Unpolarized positronium forms in vacuum in a magnetic field, and you want to catch annihilations from the upper $m=0$ state, the triplet state into which the field mixes some singlet. Two timing gates are on offer, each at its own field. Gate A spans the purple region vertically through the crest of its solid upper boundary; gate B spans the dashed loop through the loop's own crest. What fraction of the upper-state atoms annihilates inside each?

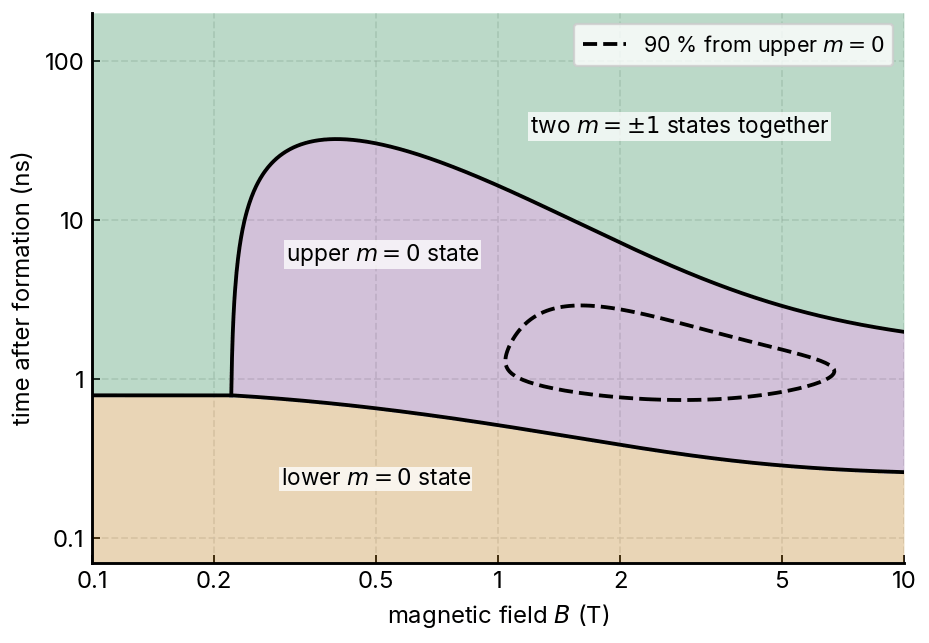

Colour marks the largest source of annihilations at each instant, calculated for isolated atoms with leading-order QED rates.

The fraction requires the state's lifetime $\tau'$, which the crests supply. An atom with decay rate $\gamma$ contributes $\gamma e^{-\gamma t}$ at time $t$. If $\gamma$ can be tuned, this is largest at $\gamma=1/t$. The field tunes the upper state's rate but leaves its late competitor, the $m=\pm1$ pair, unchanged. A crest is the last moment at which the upper state can still match that pair (solid) or supply 90% of the decays (dashed), so it must sit at that optimum: **the height of each crest equals $\tau'$ at its field**.

Each gate therefore closes after exactly one lifetime. If it opens at $t_1$, it catches

$$f=e^{-t_1/\tau'}-e^{-1}.$$

| | $t_1$ (ns) | $\tau'$ (ns) | $f$ |
|---|---|---|---|
| Gate A | $0.70\pm0.05$ | $32\pm2$ | $0.61\pm0.01$ |
| Gate B | $0.80\pm0.05$ | $2.9\pm0.1$ | $0.39\pm0.02$ |

The errors are from reading the axes; the flat crests make the heights insensitive to small errors in field.

Gate A suits a measurement short of counts: it catches about 1.6 times as many upper-state decays, but at closing time half of all annihilations come from the $m=\pm1$ pair. Gate B suits a measurement that needs a clean sample, with the upper state supplying at least 90% of the decays throughout. Both need sub-nanosecond timing, because both open just as the lower state's prompt burst dies away. The magnet setting for either lies directly below its crest.